# Two thresholds from one transfer curve

An n-channel transistor on an undoped, fully depleted silicon film has a front gate with oxide capacitance $C_{ox}$ per area. Behind the film lie a buried oxide and a back gate at fixed voltage. All voltages are referred to the source, $e$ is the elementary charge, and $\phi_t=k_BT/e$. The premises are:

- The electrons form a thin sheet at the front interface, with charge of magnitude $Q$ per area.
- The film holds no other charge, and charge at the interfaces is constant and absorbed in the flat-band voltages.
- The electrons are non-degenerate: $Q=Q_0\,e^{(\psi-V)/\phi_t}$, with constant $Q_0$, front surface potential $\psi$ and electron quasi-Fermi potential $V$, which runs from 0 at the source to $V_d$ at the drain.
- The channel is long, so that the charge balance at each point is one-dimensional.
- The mobility $\mu$ is constant until Problem 7, and $V_d\to0$ throughout.

Cover each solution until you have written down a prediction.

## Problem 1: From charge balance to a charge law

Let $C_b$ be the series capacitance of film and buried oxide, and let $V_{F}$ and $V_{B}$ be the front flat-band voltage and the back-gate voltage minus its flat-band voltage. Find the relation between $V_g$ and $Q$ at $V=0$.

**Predict first.** One term will be linear in $Q$ and one logarithmic. Which of them should dominate when $Q$ is very small?

**Solution.** The sheet charge balances the charges on the two gates:

$$Q=C_{ox}(V_g-V_F-\psi)+C_b(V_B-\psi).$$

Solve for the gate voltage and define $n=1+C_b/C_{ox}$:

$$V_g=V_F-(n-1)V_B+n\psi+\frac{Q}{C_{ox}}.$$

With $\psi=\phi_t\ln(Q/Q_0)$, the natural unit of charge is the one that gives both terms the same prefactor. Set

$$q=\frac{Q}{nC_{ox}\phi_t}.$$

Then

$$V_g=V_F-(n-1)V_B+n\phi_t\ln\frac{nC_{ox}\phi_t}{Q_0}+n\phi_t(q+\ln q).$$

Define $V_{t0}$ as the gate voltage at which $q=1$. Subtracting that case removes all constants:

$$v\equiv\frac{V_g-V_{t0}}{n\phi_t}=q-1+\ln q. \qquad\text{(A)}$$

For $q\to0$ the logarithm diverges while $q$ vanishes, so the logarithm sets the change of gate voltage and $q$ grows exponentially with $V_g$. For $q\to\infty$ the linear term dominates, and $Q$ grows in proportion to $V_g$.

## Problem 2: The current and its logarithmic slope

Find $I_d$ for $V_d\to0$, then $g_m/I_d$ with $g_m=dI_d/dV_g$.

**Predict first.** Will the drain voltage survive in $g_m/I_d$?

**Solution.** For a channel of width $W$ and length $L$, drift and diffusion together give $I_d=\mu WQ\,dV/dx$. Integration along the channel yields

$$I_d=\mu\frac WL\int_0^{V_d}Q\,dV\;\to\;\mu\frac WL\,Q(V=0)\,V_d .$$

The current is therefore proportional to $q$:

$$I_d=I_1q,\qquad I_1=\mu\frac WL\,nC_{ox}\phi_tV_d .$$

Here $I_1$ is the current at $V_g=V_{t0}$. Differentiating (A) gives $dv/dq=1+1/q$, hence

$$\frac{dq}{dv}=\frac{q}{1+q}. \qquad\text{(B)}$$

Division by $q$ and by $n\phi_t$ gives

$$\frac{g_m}{I_d}=\frac{1}{n\phi_t}\,\frac{1}{1+q}. \qquad\text{(C)}$$

The factor $I_1$, and with it $V_d$, $\mu$, $W$ and $L$, has cancelled.

## Problem 3: Reading the charge from $g_m/I_d$

Find the upper limit $M$ of $g_m/I_d$. At which charge and gate voltage has the ratio fallen to a fraction $r$ of $M$?

**Predict first.** Where on the gate-voltage axis will $r=1/2$ fall?

**Solution.** The ratio (C) increases as $q$ decreases and approaches

$$M=\frac1{n\phi_t}$$

for $q\to0$. This limit is what "maximum of $g_m/I_d$" means below. Setting $1/(1+q)=r$ and using (A),

$$q=\frac1r-1,\qquad v=\frac1r-2+\ln\!\left(\frac1r-1\right).$$

For $r=1/2$ this gives $q=1$ and $v=0$. The half-maximum point of $g_m/I_d$ is therefore $V_g=V_{t0}$. That is the first threshold criterion.

## Problem 4: The peak of the second derivative

A second criterion takes the gate voltage at which $d^2I_d/dV_g^2$ peaks. Find the charge there.

**Predict first.** Look at the scaled curvature $d^2q/dv^2$ at four charges, computed from the formula derived below. Between which entries can the peak lie?

| $q$ | $v$ | $(g_m/I_d)/M$ | $d^2q/dv^2$ |
|---|---|---|---|
| 1/4 | −2.14 | 0.800 | 0.128 |
| 1/2 | −1.19 | 0.667 | 0.148 |
| 1 | 0 | 0.500 | 0.125 |
| 2 | 1.69 | 0.333 | 0.0741 |

**Solution.** Differentiate (B) with respect to $q$ and multiply by $dq/dv$:

$$\frac{d^2q}{dv^2}=\frac{1}{(1+q)^2}\cdot\frac{q}{1+q}=\frac{q}{(1+q)^3}.$$

Its slope in $q$ is

$$\frac{d}{dq}\,\frac{q}{(1+q)^3}=\frac{1-2q}{(1+q)^4}.$$

This is positive below $q=1/2$ and negative above it. Since $v$ rises monotonically with $q$, the curvature has a single maximum along the gate-voltage axis, at

$$q=\tfrac12 .$$

The peak height is

$$\left.\frac{d^2I_d}{dV_g^2}\right|_{max}=\frac{4}{27}\,\frac{I_1}{(n\phi_t)^2}.$$

The table brackets this point between $q=1/4$ and $q=1$.

## Problem 5: A third curve with the same peak

Now consider how fast $g_m/I_d$ falls, that is $-d(g_m/I_d)/dV_g$. Where does it peak?

**Predict first.** In weak inversion $g_m/I_d$ is flat near $M$. In strong inversion it is flat near zero. Will its steepest fall lie at the half-maximum point $q=1$, as it would for a curve symmetric about that point?

**Solution.** Rewrite (B) as

$$\frac{q}{1+q}=1-\frac1{1+q}.$$

The left side is $n\phi_t\,g_m/I_1$. The last term on the right is $n\phi_t\,g_m/I_d$. Therefore

$$\frac{g_m}{I_1}+\frac{g_m}{I_d}=\frac1{n\phi_t}. \qquad\text{(D)}$$

The sum of the two curves is constant, so whatever one gains the other loses. Differentiating (D) with respect to $V_g$ gives

$$-\frac{d}{dV_g}\!\left(\frac{g_m}{I_d}\right)=\frac1{I_1}\,\frac{d^2I_d}{dV_g^2}.$$

The two peak functions are proportional at every gate voltage. They share the peak at $q=1/2$, and not at $q=1$. By (C), at this common peak

$$\frac{g_m}{I_d}=\frac23\,M .$$

The steepest fall thus comes when the ratio has lost a third of its maximum, before it has lost half.

## Problem 6: The distance between the thresholds

Let $V_{pk}$ be the gate voltage of the common peak. Express $V_{t0}-V_{pk}$ in units of $n\phi_t$.

**Predict first.** The current at the peak is half the current at $V_{t0}$. If the current were purely exponential, with slope factor $n$, halving it would take $n\phi_t\ln2$. Is the true distance larger or smaller?

**Solution.** Insert $q=1/2$ in (A):

$$v_{pk}=\tfrac12-1+\ln\tfrac12=-\left(\tfrac12+\ln2\right).$$

Since $v=0$ at $V_{t0}$,

$$V_{t0}-V_{pk}=\left(\tfrac12+\ln2\right)n\phi_t. \qquad\text{(E)}$$

The bracket is 1.19. The distance exceeds the exponential estimate by $n\phi_t/2$, and Problem 1 identifies both parts. Halving the charge lowers $\psi$ by $\phi_t\ln2$, which takes $n\phi_t\ln2$ at the gate. It also lowers the term $Q/C_{ox}$ by $n\phi_t/2$.

The fraction of its maximum that each of $g_m/I_d$ and $d^2I_d/dV_g^2$ reaches is plotted against the scaled gate voltage $v$, for constant mobility and $V_d\to0$. The second derivative peaks at $V_{pk}$, where $g_m/I_d$ still stands at two thirds of its maximum. The ratio comes down to one half only at $V_{t0}$, where the second derivative is already past its peak.

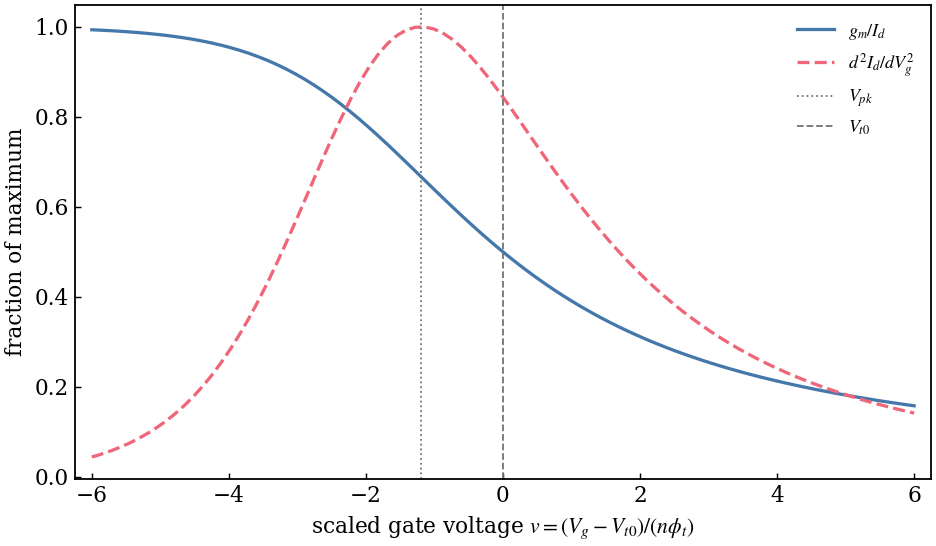

## Problem 7: What constant mobility was doing

Replace the constant mobility by $\mu=\mu_0/(1+\theta q)$ with a small dimensionless $\theta>0$. Let $I_1$ now be formed with $\mu_0$. To first order in $\theta$, how far do the two peaks move?

**Predict first.** Will the peaks stay together? If one moves more, which one?

**Solution.** The charge law (A) does not contain the mobility, so (B) still holds. The current becomes $I_d=I_1q/(1+\theta q)$. With (B),

$$\frac{n\phi_t\,g_m}{I_1}=\frac{q}{(1+q)(1+\theta q)^2},\qquad
\frac{n\phi_t\,g_m}{I_d}=\frac{1}{(1+q)(1+\theta q)} .$$

Differentiate each once more with respect to $v$ and keep terms linear in $\theta$:

$$\frac{(n\phi_t)^2}{I_1}\frac{d^2I_d}{dV_g^2}\simeq\frac{q}{(1+q)^3}\left[1-2\theta q(2+q)\right],$$

$$-(n\phi_t)^2\frac{d}{dV_g}\!\left(\frac{g_m}{I_d}\right)\simeq\frac{q}{(1+q)^3}\,\left[1+\theta\right].$$

In the second expression the bracket does not depend on $q$. It changes the height of the peak but not its position, so the peak of $-d(g_m/I_d)/dV_g$ stays at $q=1/2$ to first order.

For the first expression, set the derivative of its logarithm to zero:

$$\frac1q-\frac3{1+q}-4\theta(1+q)=0 .$$

Write $q=1/2+\delta$. The first two terms become $-\tfrac83\delta$, and the third is $-6\theta$. Hence

$$\delta=-\tfrac94\,\theta .$$

At $q=1/2$ equation (B) gives $dv/dq=3$, so the second-derivative peak moves by $-\tfrac{27}{4}\theta\,n\phi_t$ along the gate-voltage axis.

The half-maximum point moves too. The condition $(1+q)(1+\theta q)=2$ gives $q\simeq1-2\theta$, and with $dv/dq=2$ the shift is $-4\theta\,n\phi_t$. Of the three markers, the steepest fall of $g_m/I_d$ is the one without a first-order shift.

## Problem 8: An undoped FDSOI transistor

Take a model transistor with assumed thicknesses of 1.1 nm for the front oxide, 6 nm for the film and 20 nm for the buried oxide. The assumed relative permittivities are 4 for both oxides and 12 for the film. At 300 K a made-up transfer curve, taken at very small $V_d$, has its second-derivative peak at $V_{pk}=$ 0.320 V.

(a) Find $n$ and $n\phi_t$.  
(b) Find $V_{t0}$ for constant mobility.  
(c) List the values of $g_m/I_d$ that should appear at the two thresholds.  
(d) Repeat the comparison of the two peaks with an assumed $\theta=$ 0.01.

**Predict first.** The back gate couples through a much thicker dielectric than the front gate. On which side of 1, and how close to it, should $n$ lie?

**Solution.**

**(a)** With the series capacitance of film and buried oxide,

$$n=1+\frac{C_b}{C_{ox}}=1+\frac{t_{ox}/\varepsilon_{ox}}{t_{si}/\varepsilon_{si}+t_{box}/\varepsilon_{ox}} .$$

This gives $n=$ 1.05. The thermal voltage is 25.9 mV, so $n\phi_t=$ 27.1 mV.

**(b)** Equation (E) gives a distance of 32.4 mV between the thresholds. The half-maximum threshold follows as

$$V_{t0}=V_{pk}+\left(\tfrac12+\ln2\right)n\phi_t,$$

which is 0.352 V. Two extractions that differ by this distance describe the same transistor, without any change in its electrostatics.

**(c)** The table collects what the curve should show. The electron density per area is $Q/e=q\,nC_{ox}\phi_t/e$.

| Quantity | Second-derivative peak | Half-maximum point |
|---|---|---|
| $q$ | 1/2 | 1 |
| $V_g$ (V) | 0.320 | 0.352 |
| $g_m/I_d$ (1/V) | 24.6 | 18.4 |
| Electron density (1/cm²) | 2.73 × 10¹¹ | 5.45 × 10¹¹ |

The weak-inversion limit is $M=$ 36.8 V⁻¹. The entries for $g_m/I_d$ are two thirds and one half of it.

**(d)** Solving the peak conditions of Problem 7 numerically, without expanding in $\theta$, puts the second-derivative peak at $q=$ 0.479. It lies 1.73 mV below its constant-mobility position. The first-order formula gives 1.83 mV, within a tenth of that value. The peak of $-d(g_m/I_d)/dV_g$ moves down by 0.0089 mV, less than a hundredth of the other shift.

If this $\theta$ applies and (E) is used with the second-derivative peak, the inferred $V_{t0}$, defined by $q=1$, is therefore too low by 1.73 mV. Using (E) with the steepest fall of $g_m/I_d$ reduces the error to the much smaller shift. For constant mobility the two routes coincide: both peaks mark $q=1/2$, where $g_m/I_d$ is two thirds of its maximum, and both lie $(\tfrac12+\ln2)\,n\phi_t$ below the half-maximum threshold.